THE CLAIM AND ITS TERMS

Beside the statement. A dopant becomes electrically active at the rate k and diffuses with the coefficient D, where

k = k₀ exp(−E_a/k_BT),   D = D₀ exp(−E_d/k_BT).   (1)

T is the absolute temperature and k_B is Boltzmann's constant. The prefactors k₀ and D₀ and the energies E_a and E_d are positive constants. All dopant atoms are inactive at the start, and the anneal ends when the active fraction f reaches a prescribed value F, with 0 < F < 1. For first-order activation at constant temperature, the duration t_F of the anneal satisfies

D t_F = (D₀/k₀) L exp[(E_a − E_d)/k_BT],   L = ln[1/(1 − F)].   (2)

This product falls with rising temperature if and only if E_a > E_d.

Beside "falls". By (1), D itself rises with temperature, and so does Dt at a fixed time. Equation (2) compares anneals of equal F, with the duration readjusted at each temperature. The quantity compared is the thermal budget Θ = ∫D dt, taken over the anneal. It has the dimension of an area and equals D t_F at constant temperature.

FIRST ROUTE: SOLVE THE CONTINUUM EQUATIONS AND ELIMINATE THE TIME

Beside "first order". In a time dt the fraction k dt of the atoms that are still inactive becomes active, and no active atom reverts. With k the same at all depths,

df/dt = k(1 − f),   f(0) = 0.   (3)

Introduce the progress variable u = −ln(1 − f). Its derivative is (df/dt)/(1 − f), so (3) becomes du/dt = k. The anneal starts at u = 0 and ends at u = L. The target therefore fixes one integral of the temperature history,

∫k dt = L,   (4)

and at constant temperature

t_F = L/k = (L/k₀) exp(E_a/k_BT).   (5)

Beside "why Dt is the cost". Let c(x, t) be the total dopant concentration, active and inactive together, at depth x ≥ 0. Let it obey

∂c/∂t = D ∂²c/∂x²,

with no flux through the surface, so that ∂c/∂x = 0 at x = 0. D may depend on time through T, but it is independent of x and c. Let c and its gradient decay at least exponentially at large depth. The dose Q = ∫c dx is then constant. Define the mean square depth by ⟨x²⟩ = (1/Q)∫x²c dx, with integrals over x running from 0 to ∞. Two integrations by parts give

Q d⟨x²⟩/dt = D [x² ∂c/∂x − 2xc] + 2D∫c dx.

The square bracket is evaluated at the two ends. It vanishes at the surface because x = 0 there, and at infinity because of the decay. Hence d⟨x²⟩/dt = 2D, and

⟨x²⟩ − ⟨x²⟩₀ = 2Θ,   (6)

where the subscript 0 marks the profile before the anneal. No shape of that profile was assumed. We call ℓ = √(2Θ) the spreading length; by (6) it adds in quadrature to the initial root mean square depth. Moreover, dΘ = D dt turns the diffusion equation into ∂c/∂Θ = ∂²c/∂x². Two anneals with the same Θ thus turn a given initial profile into the same final profile.

Beside the elimination. Since dΘ = D dt and du = k dt, the time drops out of their quotient:

dΘ/du = D/k = (D₀/k₀) exp[(E_a − E_d)/k_BT].   (7)

The ratio D/k is the budget spent per unit of progress. At constant temperature it is constant, and integration from u = 0 to u = L gives Θ = (D/k)L, which is (2). The energy E_a enters the exponent with a plus sign because k stands in the denominator.

Beside the sign. Take the logarithm of (2) and differentiate at fixed F:

d ln Θ/dT = −(E_a − E_d)/(k_BT²).   (8)

The denominator is positive. The budget therefore falls with T when E_a > E_d, is independent of T when E_a = E_d, and rises when E_a < E_d. These three cases exhaust the possibilities, which proves both directions of the criterion. The two terms of (8) have separate origins: ln D grows at the rate E_d/(k_BT²), while ln t_F drops at the rate E_a/(k_BT²).

Beside "hot and short". Temperature and duration are a single choice, since (5) ties one to the other. Equation (5) gives exp(−1/k_BT × E_a) = L/(k₀t_F). Raising both sides to the power E_d/E_a gives the Boltzmann factor of D, so

Θ = D₀ t_F [L/(k₀t_F)]^(E_d/E_a).   (9)

At fixed F the budget scales as t_F to the power 1 − E_d/E_a. The hotter anneal is the shorter one for either ordering of the energies, but shortening saves budget just when this exponent is positive.

Beside "constant temperature". Equations (4) and (7) hold for a varying temperature too. For a schedule that ends at the fraction F,

Θ = ∫(D/k) du,   u from 0 to L.   (10)

Thus Θ/L is the mean of D/k, weighted by the progress made at each temperature. Suppose that E_a > E_d and that the temperature may not exceed a ceiling T_p. Then D/k is nowhere smaller than its value at T_p. No such schedule costs less than (2) evaluated at T_p, and one that makes part of its progress below T_p costs more. If E_a = E_d, the integrand is constant and all schedules cost (D₀/k₀)L.

Beside the ramps. Let the temperature rise from T_s to T_p at a constant rate β, stay at T_p for a time t_h, and return to T_s at the same rate. On one ramp dt = dT/β in magnitude. The substitution T = T_p/y in the integral from 0 to T_p, and T = T_s/y in the integral from 0 to T_s, gives

J(E) = ∫exp(−E/k_BT) dt = [T_p W(E/k_BT_p) − T_s W(E/k_BT_s)]/β.

Here W(z) = ∫y⁻² exp(−zy) dy, with y from 1 to ∞, is the exponential integral of order 2. Condition (4) and the definition of Θ then give

t_h = [L − 2k₀J(E_a)]/k(T_p),   Θ = D(T_p)t_h + 2D₀J(E_d).   (11)

These hold provided t_h ≥ 0, that is, provided the two ramps by themselves do not carry f beyond F.

SECOND ROUTE: COUNT THE HOPS OF ONE ATOM

Beside the model. This route uses neither the rate equation (3) nor the diffusion equation. Take N dopant atoms at constant temperature. Each inactive atom becomes active with probability k per unit time. Each atom, active or not, hops between planes a distance a apart with total probability Γ = Γ₀ exp(−E_d/k_BT) per unit time, the two directions being equally likely. All these events are independent and without memory. The anneal is stopped at the activation event that leaves M = (1 − F)N atoms inactive, where M is a whole number, at least 1. We tag one atom and ask how many hops it makes before the stop.

Beside "which event comes next". Suppose that m atoms are inactive. Two kinds of event matter: a hop of the tagged atom, at rate Γ, and an activation of any of the m atoms, at total rate mk. Hops of the other atoms change neither rate. The probability that nothing of either kind has happened after a time t is exp[−(Γ + mk)t]. Multiplying by Γ dt and integrating over all t gives the probability that the hop comes first:

p = Γ/(Γ + mk).   (12)

From here on the argument needs the order of the events and makes no use of their times.

Beside the count in one stage. Call the interval during which m atoms are inactive stage m. After each hop the competition starts afresh, because the events have no memory. The probability of j hops followed by an activation is therefore (1 − p)p^j, for j = 0, 1, 2, … . Differentiating the geometric series gives Σ j p^j = p/(1 − p)². The mean number of hops in stage m is then

(1 − p) Σ j p^j = p/(1 − p) = Γ/(mk).   (13)

Beside the sum over stages. The anneal passes through the stages m = N, N − 1, …, M + 1. Means add, so the number n of hops of the tagged atom has the mean

⟨n⟩ = (Γ/k)S,   S = 1/(M + 1) + 1/(M + 2) + … + 1/N.   (14)

Temperature enters through the single ratio Γ/k. The target enters through S, which is a pure number.

Beside the logarithm. Since 1/y decreases, 1/m lies between the integral of 1/y from m to m + 1 and its integral from m − 1 to m. Summing over the stages gives

ln[(N + 1)/(M + 1)] < S < ln(N/M) = L.

The two bounds differ by ln(1 + 1/M) − ln(1 + 1/N), which is less than 1/M. Hence

0 < L − S < 1/M,   (15)

and S tends to L as N grows at fixed F. The logarithm in (2) is thus the limit of a harmonic sum. Late stages cost more hops than early ones because fewer atoms remain to supply the next activation. In the limit, each halving of the inactive population costs the same number of hops, (Γ/k) ln 2, and the total grows without bound as F approaches 1.

Beside the step from hops to distance. Put the planes at x = ±a/2, ±3a/2, … and first let the atom walk on the whole line. After n hops it is at

x = x₀ + a(s₁ + s₂ + … + s_n),

where each s_i is +1 or −1 with equal probability. These signs are independent of one another, of the starting point x₀ and of n. On squaring and averaging, all cross terms vanish and each s_i² contributes 1, so

⟨x²⟩ − ⟨x²⟩₀ = a²⟨n⟩.   (16)

To include the surface, fold the line at x = 0 and read |x| as the depth. A hop from a/2 to −a/2 then becomes an attempt that leaves the atom in the top plane, which is a reflecting surface; such attempts are counted in n. Folding leaves x² unchanged, so (16) holds for the half-space as well.

Beside the meaning of D for a walk. In a fixed time t the mean number of hops is Γt, and the mean square depth grows by a²Γt. Einstein's relation defines D by equating this growth to 2Dt. Thus D = Γa²/2 and D₀ = Γ₀a²/2. The budget of the walk, Θ_N, is likewise half the growth of ⟨x²⟩. Combining (14) and (16),

Θ_N = a²⟨n⟩/2 = (D/k)S = (D₀/k₀) S exp[(E_a − E_d)/k_BT].   (17)

The spacing a has been absorbed into D. By (15), Θ_N tends to the right side of (2) as N grows.

Beside the criterion, without a derivative. Compare two temperatures T₂ > T₁ at the same N and M. The sum S cancels, leaving

Θ_N(T₂)/Θ_N(T₁) = exp[−(E_a − E_d)(1/k_BT₁ − 1/k_BT₂)].   (18)

The last bracket is positive, so the ratio is below 1 if and only if E_a > E_d. By (13), this is the condition that heating lowers the odds of a hop against an activation in every stage. The criterion therefore holds at finite N as well as in the limit. The prefactors and the target F affect the size of the budget but cancel from (18).

WHAT EACH ROUTE ASSUMES

Beside the first route. It treats f and c as continuous quantities that obey (3) and the diffusion equation. It takes k and D to be uniform in space, independent of concentration, and dependent on time through the temperature alone. It needs a conserved dose and a profile that decays with depth. It assumes nothing about the length or the statistics of individual hops. It admits a varying temperature, which is what yields the bound from (10) and the ramp formulas (11).

Beside the second route. It assumes independent events without memory, unbiased hops of one length, and a reflecting surface. It takes the temperature as constant, so that p in (12) is the same throughout a stage. It needs no smooth profile and no large population to reach (17) and (18). Large N is used in the single step that replaces S by L, whose error is bounded by (15).

Beside the two stopping rules. The first route stops at a fixed time. The second stops at a fixed count, so its duration is random. Stage m lasts an exponentially distributed time of mean 1/(mk) and variance 1/(mk)², and the stages are independent. The mean duration is therefore S/k, and Θ_N is D times this mean. Because 1/m² < 1/(m − 1) − 1/m, the variance of the duration is less than (1/M − 1/N)/k² = F/(Mk²). It vanishes as N grows at fixed F, and the two rules then agree.

Beside the shared premise of first order. Replace (3) by df/dt = k g(f), where g is continuous, positive from 0 to F, and independent of temperature. Separation of variables gives kt_F = G, with G = ∫df/g(f) from 0 to F. Then Θ = (D/k)G. For the second-order law g = (1 − f)², G = F/(1 − F). First order is thus responsible for the factor L, while the criterion (8) holds for each such g.

Beside the shared premise of one diffusivity. Let inactive atoms diffuse with D_in and active atoms with D_ac, and let activation leave an atom where it is. The step that led to (6), applied to the two populations and summed, gives d⟨x²⟩/dt = 2[D_in(1 − f) + D_ac f]. At constant temperature, (3) gives ∫(1 − f) dt = F/k, and hence ∫f dt = (L − F)/k. Half the growth of ⟨x²⟩ is then

Θ = [D_in F + D_ac(L − F)]/k.   (19)

Both weights, F and L − F, are positive. If both diffusivities have the Arrhenius form, the budget falls with temperature when E_a exceeds both diffusion energies. For D_in = D_ac, (19) returns (2).

Beside the shared premise of no deactivation. Let active atoms revert at a first-order rate r, and write ρ = r/k. At constant temperature the equation df/dt = k(1 − f) − rf, with f(0) = 0, has the solution

f = {1 − exp[−(1 + ρ)kt]}/(1 + ρ).

The target can be reached if and only if (1 + ρ)F < 1. With a single diffusivity it costs

Θ_r = (D/k) ln{1/[1 − (1 + ρ)F]}/(1 + ρ).   (20)

This reduces to (2) at ρ = 0 and diverges as ρ rises to (1 − F)/F. Take r = r₀ exp(−E_r/k_BT), with E_r > E_a and r₀/k₀ > (1 − F)/F. Then ρ grows with temperature and reaches that value at

T* = (E_r − E_a)/(k_B ln{r₀F/[k₀(1 − F)]}).   (21)

The budget grows without bound as T approaches T* from below, even when E_a > E_d. Irreversibility is therefore a premise of the criterion itself, as well as of the factor L.

THE SIZES IN A MODEL

Beside the parameters. Take a model donor in a semiconductor, standing for phosphorus in germanium annealed between 500 and 700 °C, with the target F = 0.9. The assumed parameters are E_a = 2.5 eV, k₀ = 10¹³ s⁻¹, E_d = 2.0 eV and D₀ = 0.01 cm²/s. All numbers below, and the ordering E_a > E_d itself, belong to this model and are not measured properties of phosphorus in germanium. Equations (2) and (5) give:

At 500 °C: t_F = 4550 s, Θ = 418 nm², ℓ = 28.9 nm.
At 600 °C: t_F = 62.0 s, Θ = 177 nm², ℓ = 18.8 nm.
At 700 °C: t_F = 2.04 s, Θ = 89.5 nm², ℓ = 13.4 nm.

Across this range D rises by a factor of 478, while the duration shrinks by a factor of 2230. The budget falls by their quotient, 4.68, and the spreading length by a factor of 2.16. The exponent of t_F in (9) is 0.20.

Beside the hop count. For an assumed spacing a = 0.2 nm and an assumed population N = 1000, the stop leaves M = 100 atoms inactive. The sum is S = 2.2981, against L = 2.3026. By (14), the tagged atom makes on average 2.09 × 10⁴ hops at 500 °C and 4460 hops at 700 °C.

Beside the cost of ramping. Assume ramps at β = 50 K/s between T_s = 300 K and a plateau at 700 °C. Equation (11) gives a hold of 0.812 s and a budget of 102 nm². This is 14 percent above the isothermal value at the same peak, in agreement with the bound from (10).

Beside the opposite ordering. Assume instead E_a = 1.5 eV, with k₀ readjusted to leave k unchanged at 500 °C. The anneal at 700 °C is still the shorter one, lasting 44.6 s. Its budget, however, is 1960 nm², which is 4.68 times that at 500 °C.

Beside the effect of deactivation. Return to E_a = 2.5 eV and the original k₀, and add a reverse rate with the assumed values E_r = 3.0 eV and r₀ = 10¹⁵ s⁻¹. By (21), the target is out of reach at and above 580 °C. The budget (20) is 514 nm² at 500 °C, and numerical minimisation gives its lowest value, 404 nm², at 554 °C. In this version of the model the advantage of a hotter anneal ends at that temperature.

Without deactivation the budget falls, stays level or rises with temperature as E_a is above, equal to or below E_d; with deactivation it passes through a minimum and climbs steeply towards T*, just short of which the plot ends. The three curves without deactivation are (2) at F = 0.9 and E_d = 2.0 eV for E_a = 2.5, 2.0 and 1.5 eV, with k₀ adjusted to give the same k at 500 °C. The fourth is (20) for E_a = 2.5 eV and the reverse rate just assumed.

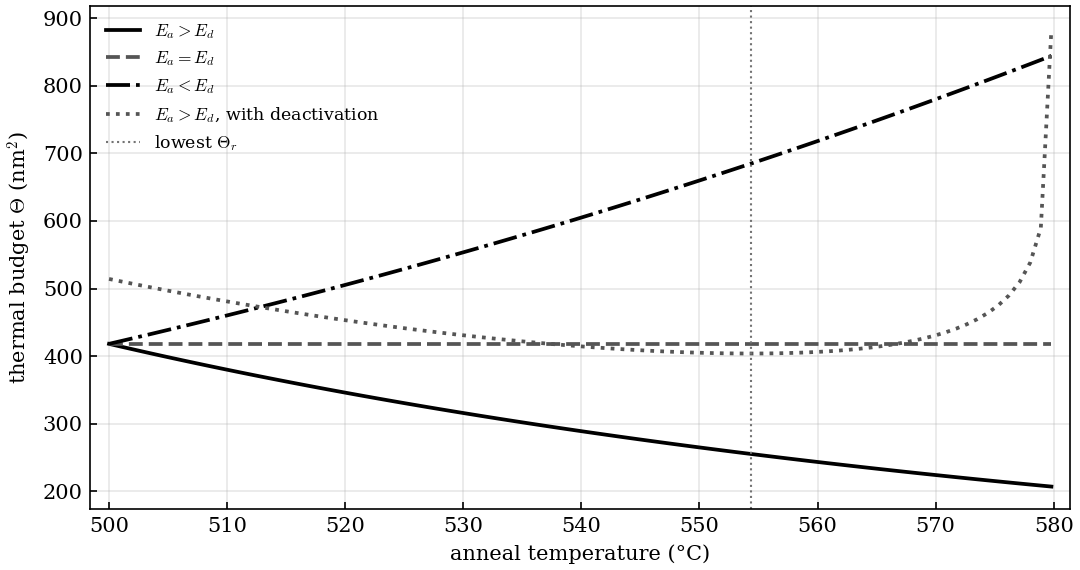

